# How long does solid-phase regrowth take across a graded SiGe layer?

## Question

I am modelling a silicon-germanium layer that has been amorphised by implantation over a thickness of 100 nm. It lies on a crystalline seed, and its Ge content rises linearly from 0 at the seed to 20 percent at the surface. I want to regrow it at 900 K.

The regrowth speed follows $v=v_0\exp(-E/kT)$. I take one assumed prefactor, $v_0=$ 3 × 10⁶ m/s, for all compositions and fit $E$ locally, that is, separately for each composition. The model data for the fit are two speeds at 850 K: 0.3 nm/s at 0 percent Ge and 0.9 nm/s at 20 percent Ge. Between these two compositions I let $E$ vary linearly with Ge content.

How long does the regrowth take? Can I put the mean of the two activation energies into the formula for a uniform layer? And how much does the answer depend on my assumed $v_0$?

## Answer

The regrowth time is

$$
t_L=\frac{L\,kT}{v_0\,(E_2-E_1)}\left[e^{E_2/kT}-e^{E_1/kT}\right],\qquad E_2\neq E_1,
$$

where $E_1$ belongs to the seed side and $E_2$ to the surface. For your model layer this gives 26.8 s. The mean energy gives too short a time. The six problems below derive the formula, answer your other two questions and end with your numbers.

**Premises and conventions.** The boundary between crystal and amorphous material is a plane. It starts at $x=0$, at the seed, at time zero and moves towards the surface at $x=L$. No crystal forms ahead of it. The temperature $T$ is uniform and constant, $k$ is the Boltzmann constant, and the local speed depends on position through $E(x)$ alone.

### Problem 1: from local speed to total time

*The boundary moves with speed $v(x)>0$ when it is at $x$. Find the time at which it reaches $x$.*

**Solution.** The equation of motion is $dx/dt=v(x)$. Since $v$ is positive, $x$ grows steadily with $t$, and the relation can be inverted to $dt/dx=1/v(x)$. Integrating from the start gives

$$
t(x)=\int_0^x\frac{dx'}{v(x')}=\frac{1}{v_0}\int_0^x e^{E(x')/kT}\,dx' .
$$

So the quantity that adds up over the thickness is the slowness $1/v$, the time spent per unit length. For a uniform layer, $E(x)=E$, the total time is $t(L)=(L/v_0)\,e^{E/kT}$.

### Problem 2: the linear energy profile

*The Ge content rises linearly with $x$, and $E$ is linear in Ge content. Find the total time $t_L=t(L)$.*

**Solution.** A linear function of a linear function is linear, so

$$
E(x)=E_1+(E_2-E_1)\frac{x}{L}.
$$

Take $E$ as the integration variable. Then $dx=L\,dE/(E_2-E_1)$, and

$$
t_L=\frac{L}{v_0(E_2-E_1)}\int_{E_1}^{E_2}e^{E/kT}\,dE
=\frac{L\,kT}{v_0(E_2-E_1)}\left[e^{E_2/kT}-e^{E_1/kT}\right].
$$

If $E_2<E_1$, as in your layer, the bracket and the denominator are both negative and the time is positive.

For $E_2\to E_1$, the bracket tends to $e^{E_1/kT}(E_2-E_1)/kT$. The time then tends to $(L/v_0)\,e^{E_1/kT}$, which is the uniform result of Problem 1.

### Problem 3: where the boundary is at a given time

*Find $x(t)$ for the linear profile, and the position at half the total time.*

**Solution.** Write $a=(E_2-E_1)/kT$ for the energy change in units of $kT$, and $v_1=v_0e^{-E_1/kT}$ for the speed at the seed. The integral of Problem 1, taken up to $x$, is

$$
t(x)=\frac{L}{a\,v_1}\left(e^{ax/L}-1\right).
$$

Solving for $x$ gives

$$
x(t)=\frac{L}{a}\ln\!\left(1+\frac{a\,v_1t}{L}\right),\qquad 0\le t\le t_L .
$$

The argument of the logarithm runs linearly in time from 1 to $e^{a}$, so it stays positive for either sign of $a$. At $t=t_L/2$ it is halfway between these values, and therefore

$$
x_{1/2}=\frac{L}{a}\ln\frac{1+e^{a}}{2}.
$$

### Problem 4: does the mean energy do?

*Compare $t_L$ with the time $t_m$ of a uniform layer that has the mean energy $E_m=(E_1+E_2)/2$. What happens to $t_L$ if the seed lies at the other end of the same layer?*

**Solution.** Put $u=(E_2-E_1)/(2kT)$, so that $E_2/kT=E_m/kT+u$ and $E_1/kT=E_m/kT-u$. The bracket in $t_L$ becomes $2e^{E_m/kT}\sinh u$, and the factor in front of it is $L/(2uv_0)$. Hence

$$
t_L=t_m\,\frac{\sinh u}{u},\qquad t_m=\frac{L}{v_0}e^{E_m/kT}.
$$

The series

$$
\frac{\sinh u}{u}=1+\frac{u^2}{3!}+\frac{u^4}{5!}+\dots
$$

has positive terms, so the factor exceeds 1 for every $u\neq0$. The mean energy thus gives too short a time, whichever way the energy is graded. The reason is that the slow part of the layer adds more time than the fast part saves.

Moving the seed to the other end exchanges $E_1$ and $E_2$, which turns $u$ into $-u$. The factor $\sinh u/u$ is even, so the total time stays the same.

### Problem 5: energies fitted from one speed each

*At a temperature $T_f$ the speeds at the two end compositions are $w_1$ and $w_2$, with $w_1\neq w_2$. Fit $E_1$ and $E_2$ with a chosen $v_0$, write $t_L$ at another temperature $T$ through the end speeds there, and find how it depends on $v_0$.*

**Solution.** Solving $w_i=v_0e^{-E_i/kT_f}$ for the energy gives

$$
E_i=kT_f\ln\frac{v_0}{w_i},\qquad i=1,2.
$$

With $r=T_f/T$, the speeds at $T$ are

$$
v_i=v_0e^{-E_i/kT}=v_0\left(\frac{w_i}{v_0}\right)^{r}.
$$

Now $e^{E_i/kT}/v_0=1/v_i$ and $(E_2-E_1)/kT=\ln(v_1/v_2)$. The result of Problem 2 therefore takes the form

$$
t_L=L\,\frac{1/v_2-1/v_1}{\ln(v_1/v_2)} .
$$

The fraction is the logarithmic mean of the two end slownesses.

For fixed readings $w_i$, each slowness $1/v_i$ is proportional to $v_0^{\,r-1}$. The ratio $v_1/v_2=(w_1/w_2)^r$ does not contain $v_0$. It follows that

$$
t_L\propto v_0^{\,T_f/T-1}.
$$

At $T=T_f$ the exponent is zero and the choice of $v_0$ drops out. Away from $T_f$ it enters through the extrapolation in temperature.

### Problem 6: your graded layer

*Apply the results to the layer in the question: $L=$ 100 nm, Ge content from 0 to 20 percent, readings at $T_f=$ 850 K, regrowth at $T=$ 900 K, and the assumed $v_0=$ 3 × 10⁶ m/s.*

**Solution.** Problem 5 gives the fitted energies and the end speeds at the regrowth temperature:

| Ge content (percent) | speed at 850 K (nm/s) | fitted $E$ (eV) | speed at 900 K (nm/s) |
|---|---|---|---|
| 0 (seed) | 0.3 | 2.699 | 2.32 |
| 20 (surface) | 0.9 | 2.618 | 6.56 |

**Total time.** At 900 K the thermal energy is $kT=$ 0.07756 eV. The slownesses are $1/v_1=$ 0.431 s/nm and $1/v_2=$ 0.153 s/nm, and $\ln(v_1/v_2)=$ −1.04. Their logarithmic mean is 0.268 s/nm. Multiplied by the thickness, it gives

$t_L=$ **26.8 s**.

**Mean energy.** Here $u=$ −0.519, so $\sinh u/u=$ 1.045. The uniform formula with the mean energy gives 25.6 s, which is 4.3 percent below $t_L$.

**Progress.** At half the total time, Problem 3 puts the boundary at $x_{1/2}=$ 37.6 nm, where the Ge content is 7.5 percent. This is less than half the thickness, because the boundary starts at the slow end and speeds up on its way to the surface.

The boundary position $x$, measured from the seed, is the horizontal axis of the plot, and the vertical axis is the time $t(x)$ needed to reach it, for $L=$ 100 nm, $T=$ 900 K, $v_0=$ 3 × 10⁶ m/s and the fitted energies in the table. The two graded curves, with the seed at the Ge-free or the Ge-rich end, bend in opposite directions but meet at the same total time. The straight line for a uniform layer with the mean energy ends slightly below them.

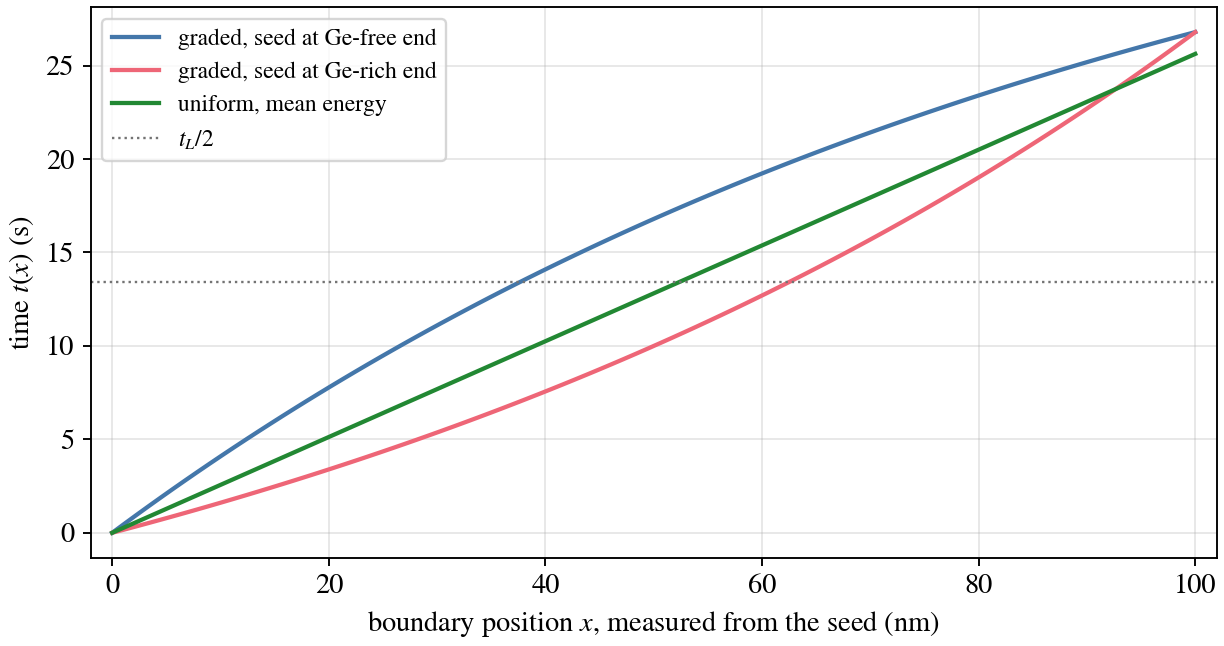

**Choice of $v_0$.** With the two readings held fixed and both energies refitted, a tenfold larger $v_0$ multiplies the time by $10^{T_f/T-1}=$ 0.880. It becomes 23.6 s.

These times belong to the model defined by the two readings, the assumed prefactor and the linear energy profile.